The active–inactive transition of the East model: a chain of problems

Premises and conventions

The East model is a chain of N sites with occupations n_i = 0 (unexcited) or 1 (excited), i = 1, …, N. A boundary site is held at n_0 = 1. Each excitation costs an energy J > 0, and the sites have no interaction energy. At a temperature T > 0, with k_B the Boltzmann constant, define

c = 1/(1 + e^(J/(k_B T))),  g = √(c(1 − c)).

The dynamics is a continuous-time Markov process of single flips with a constant attempt rate γ. Site i flips

0 → 1 at rate γc·n_(i−1),  1 → 0 at rate γ(1 − c)·n_(i−1).

The factor n_(i−1) is the kinetic constraint: a site is frozen while its left neighbour is unexcited.

Let K be the number of flips in a trajectory of duration t that starts in equilibrium. The s-ensemble multiplies the probability of each trajectory by e^(−sK)/Z, where s is real and dimensionless and

Z(s, t) = ⟨e^(−sK)⟩,  θ_N(s) = lim_(t→∞) (1/t) ln Z(s, t).

Positive s favours trajectories with few flips, and s = 0 is the unbiased dynamics. The activity a_N(s) is the long-time limit of ⟨K⟩_s/t, where ⟨…⟩_s is the average in the s-ensemble. The limit t → ∞ is taken first, and N → ∞ afterwards at fixed c and γ. A first-order transition means a jump in the slope of the limit of θ_N/N.

Problem 1. The equilibrium activity

Find the stationary distribution and the mean number R_N of flips per unit time.

Predict first: does the constraint change the distribution, the flip rate, or both?

Solution. Write C for a configuration and w(C→C′) for a transition rate, and try

p(C) = Π_i c^(n_i) (1 − c)^(1 − n_i).

A flip of site i leaves n_(i−1) unchanged, so the flip and its reverse carry the same constraint factor. If that factor is 0, both rates vanish. If it is 1, the rates are in the ratio c/(1 − c), as are the probabilities of the two configurations. Detailed balance therefore holds:

p(C) w(C→C′) = p(C′) w(C′→C).  (1)

Any configuration reaches the fully excited one when its empty sites are excited from left to right, and each step can be reversed. The process is thus irreducible, and p is its unique stationary distribution. It is the Boltzmann distribution of independent sites, the same as without the constraint.

The total rate of escape from C is

r(C) = γ Σ_i n_(i−1) [c(1 − n_i) + (1 − c)n_i].  (2)

Under p the bracket averages to 2c(1 − c) and is independent of n_(i−1). The factor n_(i−1) averages to 1 for the first site and to c for each of the others. Hence

R_N = ⟨r⟩ = 2γc(1 − c)[1 + (N − 1)c].  (3)

As N grows, R_N/N decreases towards

k_eq = 2γc²(1 − c).  (4)

The constraint leaves the distribution unchanged and multiplies the flip rate per site of a long chain by c.

Problem 2. Counting flips with a matrix

Find a linear equation whose solution gives Z(s, t).

Predict first: does the weight e^(−s) attach to the gain terms of the master equation, to the loss terms, or to both?

Solution. Let P(C, K, t) be the probability of being in C after K flips. A jump into C raises the count by one, whereas waiting in C leaves it unchanged:

∂P(C, K, t)/∂t = Σ_(C′) w(C′→C) P(C′, K − 1, t) − r(C) P(C, K, t).

Multiply by e^(−sK), sum over K, and call the resulting vector Q(C, t). Shifting the summation index in the gain term produces a factor e^(−s), so dQ/dt = W_s Q with

W_s(C, C′) = e^(−s) w(C′→C) − r(C) δ_(C,C′).  (5)

The initial vector is Q(C, 0) = p(C), and Z is the sum of Q(C, t) over C. The weight attaches to the gain terms, and the escape rates keep their values. Column C of W_s then sums to (e^(−s) − 1) r(C), so for s ≠ 0 the sum of Q is not conserved.

Problem 3. A variational principle

Transform W_s into a symmetric matrix and express θ_N as an extremum.

Predict first: will a trial vector bound θ_N from above or from below?

Solution. Let S be the diagonal matrix with entries √p(C), and set H_s = −S⁻¹ W_s S. By (1), the off-diagonal element that joins C and C′ is

−e^(−s) w(C′→C) √(p(C′)/p(C)) = −e^(−s) √(w(C′→C) w(C→C′)).

This is symmetric in C and C′, and it equals −e^(−s)γg for each allowed flip. Therefore

H_s = D − e^(−s)V,  V = γg Σ_i n_(i−1) σ_i,  (6)

where D is diagonal with entries r(C) and σ_i flips site i. Equivalently, H_s = Σ_i n_(i−1) h_i, where h_i acts on site i through the matrix h. In the basis (0, 1), written row by row,

h = γ [[c, −e^(−s)g], [−e^(−s)g, 1 − c]].

Let φ be the unit vector with components √p(C). The solution of Problem 2 becomes

Z(s, t) = ⟨φ|e^(−tH_s)|φ⟩.

H_s is irreducible and its off-diagonal elements are non-positive. The Perron–Frobenius theorem, applied to a large multiple of the identity minus H_s, shows that the lowest eigenvalue E_N(s) is simple and has a unit eigenvector ψ_s with positive components. The overlap ⟨φ|ψ_s⟩ is then positive, so this eigenvalue governs Z at long times and θ_N = −E_N. The Rayleigh–Ritz principle gives

θ_N(s) ≥ −⟨χ|H_s|χ⟩  (7)

for every unit vector χ, with equality at χ = ψ_s. Each trial vector supplies a lower bound on θ_N.

Problem 4. The activity as a slope

Relate a_N to θ_N, and evaluate both at s = 0.

Predict first: can the activity rise when s is increased?

Solution. The first derivative of ln Z with respect to s is −⟨K⟩_s. The second derivative is the variance of K in the s-ensemble, which is non-negative. Thus (1/t) ln Z is convex in s, and so is its limit θ_N.

A simple eigenvalue of a matrix that depends analytically on s is analytic, so θ_N has no kink at finite N. When convex functions converge to a differentiable limit, their derivatives converge too. Together with the Hellmann–Feynman theorem applied to (6), this gives

a_N(s) = −θ_N′(s) = e^(−s) ⟨ψ_s|V|ψ_s⟩.  (8)

By convexity, a_N cannot rise with s.

At s = 0 the matrix h annihilates the vector (√(1 − c), √c). Since φ is the product of these vectors over all sites, H_0 φ = 0. Being positive, φ is the ground state ψ_0. It follows that

θ_N(0) = 0,  a_N(0) = ⟨φ|V|φ⟩ = ⟨φ|D|φ⟩ = R_N.  (9)

Problem 5. An active trial vector

Use χ = φ in (7), and draw the consequences for s < 0.

Predict first: how does the bound scale with N?

Solution. Equations (6) and (9) give ⟨φ|H_s|φ⟩ = (1 − e^(−s))R_N. With e^(−s) − 1 ≥ −s, we obtain for every real s the active bound

θ_N(s) ≥ (e^(−s) − 1)R_N ≥ −sR_N.  (10)

For s < 0 the factor −s is positive, and R_N/N exceeds k_eq. Also, a_N(s) is at least a_N(0). Hence

θ_N(s)/N ≥ −s k_eq and a_N(s)/N ≥ k_eq for s < 0.  (11)

At fixed negative s, both θ_N and the activity grow at least in proportion to N.

Problem 6. An inactive trial vector

For s > 0 the bound (10) is negative and grows in magnitude with N. Find a lower bound that is independent of N.

Predict first: which configuration has an escape rate that does not grow with the length of the chain?

Solution. Take χ to be the basis vector of the empty configuration, n_1 = … = n_N = 0. Sites 2 to N are frozen, and site 1 is excited at rate γc. The diagonal elements of V vanish, so ⟨χ|H_s|χ⟩ = γc. For s ≥ 0 we also have e^(−sK) ≤ 1 and hence Z ≤ 1. Together,

−γc ≤ θ_N(s) ≤ 0 for s ≥ 0.  (12)

The lower bound has a reading in terms of trajectories. The chain starts empty with probability (1 − c)^N and stays so with probability e^(−γct), which gives

Z(s, t) ≥ Prob(K = 0) ≥ (1 − c)^N e^(−γct).  (13)

The factor that depends on N is independent of t, and it drops out of (1/t) ln Z as t → ∞.

To bound the activity, integrate (8) from 0 to s and use the fact that a_N does not rise:

s a_N(s) ≤ ∫_0^s a_N(s′) ds′ = −θ_N(s) ≤ γc for s > 0.  (14)

At fixed positive s, both θ_N/N and a_N/N therefore tend to zero as N → ∞.

Problem 7. The transition

Show that f(s) = lim_(N→∞) θ_N(s)/N exists, and compare its slopes on the two sides of s = 0. Repeat the comparison without the constraint.

Predict first: each θ_N is analytic, so can f have a kink?

Solution. Let ‖A‖ denote the largest absolute eigenvalue of a symmetric matrix A. Cut a chain of N + M sites into independent chains of N and M sites by replacing n_N h_(N+1) with h_(N+1). The change in H_s has norm ‖h‖, so Weyl's inequality gives

|θ_(N+M) − θ_N − θ_M| ≤ ‖h‖.

The sequence θ_N + ‖h‖ is thus subadditive, and Fekete's lemma shows that θ_N/N converges. The limit is finite by (10). It is convex, as a limit of convex functions, and so has one-sided derivatives. From (11) and (12),

f(s) ≥ −s k_eq for s < 0,  f(s) = 0 for s ≥ 0.

Divide the first relation by the negative number s and let s approach zero:

−f′(0⁻) ≥ k_eq,  −f′(0⁺) = 0.  (15)

The activity per site jumps from at least k_eq to zero. This is the first-order active–inactive transition. Since k_eq > 0 for every T > 0, the unbiased dynamics lies at the transition point at every such temperature, although its equilibrium distribution is that of independent sites.

Without the constraint, H_s = Σ_i h_i describes independent sites, and f is minus the lower eigenvalue of h:

f_free(s) = (γ/2)[√((1 − 2c)² + 4e^(−2s)g²) − 1].

The argument of the root is positive, so f_free is analytic for all real s. The kink is thus a consequence of the constraint, which lowers the escape rate of the empty configuration from Nγc to γc.

Problem 8. The finite chain: an upper bound on the transition point

Define s_c as the smallest s at which a_N(s) = R_N/2. Bound s_c from above for N ≥ 2, and improve the bound by letting site 1 fluctuate in the trial vector.

Predict first: the lower bounds −sR_N and −γc cross at s = γc/R_N. What power of N does this suggest for s_c?

Solution. The activity is continuous, equals R_N at s = 0 and tends to zero as s → ∞ by (14). So s_c exists and is positive. Setting s = s_c in (14) gives

s_c ≤ s_1 = 2γc/R_N = 1/{(1 − c)[1 + (N − 1)c]}.  (16)

This is twice the crossing point, and it falls as 1/N in a long chain.

Now let χ be a combination of the empty configuration and the one in which site 1 alone is excited. The latter has escape rate γ(1 − c) + γc = γ, because site 1 can relax and site 2 can be excited. In this two-dimensional space H_s has the matrix

γ [[c, −e^(−s)g], [−e^(−s)g, 1]],

whose lower eigenvalue is

ε(s) = (γ/2)[1 + c − √((1 − c)² + 4e^(−2s)g²)].  (17)

By (7) we have the inactive bound θ_N(s) ≥ −ε(s). The function ε increases with s and approaches γc from below, so (14) sharpens to

a_N(s) ≤ ε(s)/s for s > 0.  (18)

At s = s_c this reads s_c R_N/2 ≤ ε(s_c), and ε(s_c) ≤ ε(s_1) by (16). Therefore

s_c ≤ s_2 = 2ε(s_1)/R_N.  (19)

As N → ∞, s_1 tends to zero and N s_2 tends to 2ε(0)/k_eq. Expanding (17) for small c gives ε(0) = γc² + O(c³), so this limit in turn approaches 1 as c → 0.

Problem 9. The finite chain: a lower bound on the transition point

Show that s_c cannot fall faster than 1/N. Use the Aldous–Diaconis theorem: for the East chain with n_0 = 1 and fixed c and γ, the gap between the two lowest eigenvalues of H_0 is at least a constant Δ > 0 that is independent of N.

Predict first: the bias adds to H_0 a term of norm at most of order sN. How large must s be for this term to compete with Δ?

Solution. For s > 0 put u = 1 − e^(−s), so that 0 < u < s and H_s = H_0 + uV. Define

b = √(1 − ⟨φ|ψ_s⟩²),  δ = R_N − ⟨ψ_s|V|ψ_s⟩.

The part of ψ_s orthogonal to φ has length b, so ⟨ψ_s|H_0|ψ_s⟩ ≥ Δb². By (10), the ground-state eigenvalue ⟨ψ_s|H_0|ψ_s⟩ + u(R_N − δ) is at most uR_N. Hence

Δb² ≤ uδ,

which also shows that δ ≥ 0.

Next, δ is the trace of V times the matrix |φ⟩⟨φ| − |ψ_s⟩⟨ψ_s|. In the plane of the two vectors this matrix has trace 0 and determinant −b², so its eigenvalues there are ±b. It vanishes on the orthogonal complement, and thus δ ≤ 2b‖V‖. The sum V has N terms of norm γg, so ‖V‖ ≤ Nγg. Combining these inequalities gives δ² ≤ 4N²γ²g²uδ/Δ, that is,

δ ≤ 4uN²γ²g²/Δ.

Equation (8) now yields

a_N(s) = (1 − u)(R_N − δ) ≥ R_N − s(R_N + 4N²γ²g²/Δ).

Setting a_N = R_N/2, we find

s_c ≥ R_N/(2R_N + 8N²γ²g²/Δ).  (20)

N times the right side tends to k_eq Δ/(8γ²g²) = cΔ/(4γ). With (19),

cΔ/(4γ) ≤ lim inf N s_c ≤ lim sup N s_c ≤ 2ε(0)/k_eq.  (21)

Both ends are positive and independent of N. The finite-size transition point therefore scales as s_c ~ 1/N, in the sense that N s_c stays between two positive constants.

Problem 10. A model glass-forming liquid

Represent a glass-forming liquid by an East chain in which an excited site stands for a mobile region. Assume an activation energy J = 50 meV for creating an excitation, and assume an attempt rate γ = 10⁹ per second. All results below belong to this model.

(a) At T = 300 K, compare the active and inactive bounds with the value of θ_N obtained by diagonalising H_s for N = 6.

(b) For N = 10000, find the minimum jump k_eq of the long-chain limit and the upper bound s_2 at 300 K and at 250 K.

(c) For the same long chain at 300 K, bound the activity at s = ±0.01, and bound the probability of no flip during t = 1 ms.

Predict first: does cooling raise or lower k_eq, and does it move the transition of the infinite chain away from s = 0?

Solution. (a) At 300 K we have c = 0.126, and (3) gives R_6 = 0.360γ. Numerical diagonalisation of the 2⁶ × 2⁶ matrix (6) supplies the last column below. The last three columns are in units of γ.

s | active bound (e^(−s) − 1)R_6 | inactive bound −ε(s) | θ_6(s)
−0.3 | 0.1260 | 0.06287 | 0.2201
0.01 | −0.003583 | −0.01634 | −0.003274
0.3 | −0.09332 | −0.06175 | −0.05866
1 | −0.2276 | −0.1095 | −0.1094

In each row θ_6 lies above both bounds. The active bound is the higher one in the first two rows, and the inactive bound is the higher one in the last two.

The plot below shows θ_6 and the two bounds, in units of γ, as functions of s at T = 300 K, where c = 0.126. The active bound touches θ_6 at s = 0, where both have the slope −R_6, whereas at larger s the curve θ_6 closes in on the inactive bound and flattens towards −γc. For N = 6 the passage between the two regimes is smooth, and a kink appears in θ_N/N only as N → ∞.

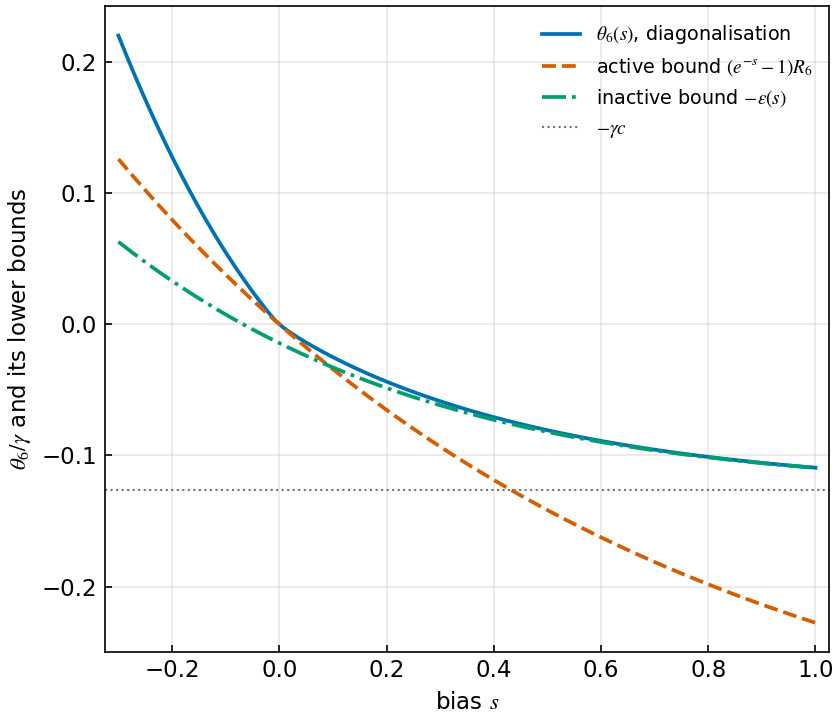

(b) With x = e^(−J/(k_B T)) we have c = x/(1 + x), and (4) becomes

k_eq = 2γx²/(1 + x)³.

As T → 0 this approaches the Arrhenius form 2γe^(−2J/(k_B T)). One factor x comes from the excited neighbour and one from the flip itself. Equations (4), (16), (17) and (19) give:

T (K) | c | k_eq (flips per site per second) | s_2 | limit of N s_2
300 | 0.126 | 2.79 × 10⁷ | 1.04 × 10⁻⁴ | 1.03
250 | 0.0894 | 1.46 × 10⁷ | 1.04 × 10⁻⁴ | 1.01

Cooling from 300 K to 250 K lowers the minimum jump by a factor of 1.91. By (15), the transition of the infinite chain remains at s = 0. The finite chain has lost at least half of its equilibrium activity by the time s reaches s_2.

(c) At 300 K the unbiased chain makes R_N = 2.79 × 10¹¹ flips per second, or on average 2.79 × 10⁸ flips during 1 ms. A Poisson process with this mean would have −ln Prob(K = 0) = 2.79 × 10⁸. For the East chain, (13) gives the smaller value

−ln Prob(K = 0) ≤ −N ln(1 − c) + γct = 1.28 × 10⁵.

At s = −0.01 the activity is at least R_N, because a_N does not rise with s. At s = +0.01, inequality (18) gives

a_N/R_N ≤ ε(s)/(sR_N) = 0.00586.

Between these two values of s, the model liquid thus passes from at least its full equilibrium activity to at most 0.586 percent of it. As N → ∞, the point s_c closes in on zero as 1/N, and the activity per site jumps at s = 0 from at least 2.79 × 10⁷ flips per second to zero.